**Exercise.** A disc of radius $a$ feeds heat uniformly into the top of a wide layer of thickness $t$ and conductivity $k_1$, whose underside is held at a fixed temperature. $R$ is the disc's mean temperature rise above the underside, divided by the total power. The curves and points below come from solving the steady heat equation, with no heat lost from the rest of the top surface.

1. Find the thickness and conductivity of layer X.
2. Which end of panel (a) reveals a layer's conductivity even when its thickness is unknown? Use X to support your answer.

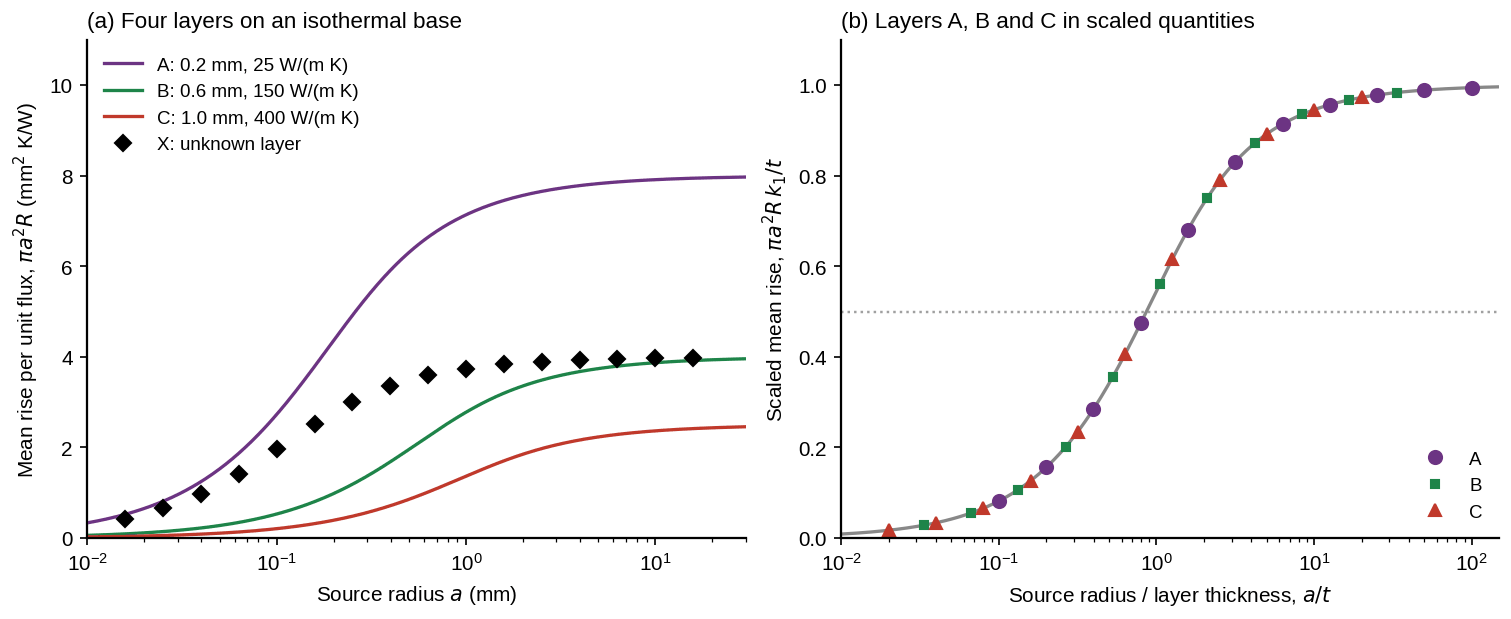

**Solution.**

1. Under a very wide source, almost all the heat flows straight down, so $\pi a^2R$ levels off at $t/k_1$. The diamonds level off with curve B, at about 4 mm² K/W. This fixes only the ratio of the two unknowns.

   The source radius at which the rise takes place supplies a length. Panel (b) shows that the scaled rise depends on $a/t$ alone, and the grey curve crosses the dotted half-height line near $a/t=0.85$. The diamonds reach half their plateau, 2 mm² K/W, at $a\approx0.10$ mm. Hence

   $$t\approx\frac{0.10\ \text{mm}}{0.85}\approx0.12\ \text{mm},$$

   $$k_1\approx\frac{0.12\ \text{mm}}{4\ \text{mm}^2\,\text{K/W}}=0.03\ \text{W/(mm K)}=30\ \text{W/(m K)}.$$

   To test this with a point not yet used, take the diamond at $a\approx0.25$ mm, where $a/t\approx2.1$. Read the grey curve there, multiply by 4 mm² K/W, and compare with the diamond's height.

2. The left end. When $a\ll t$, the heat has spread out widely before it reaches the base, so the thickness hardly matters and $\pi a^2R$ is nearly proportional to $a/k_1$. Follow the diamonds to the left: they leave B and end up just below A. X must therefore conduct slightly better than A, in agreement with part 1. Wide sources pair X with the layer that shares its $t/k_1$; narrow ones pair it with the layer closest in $k_1$.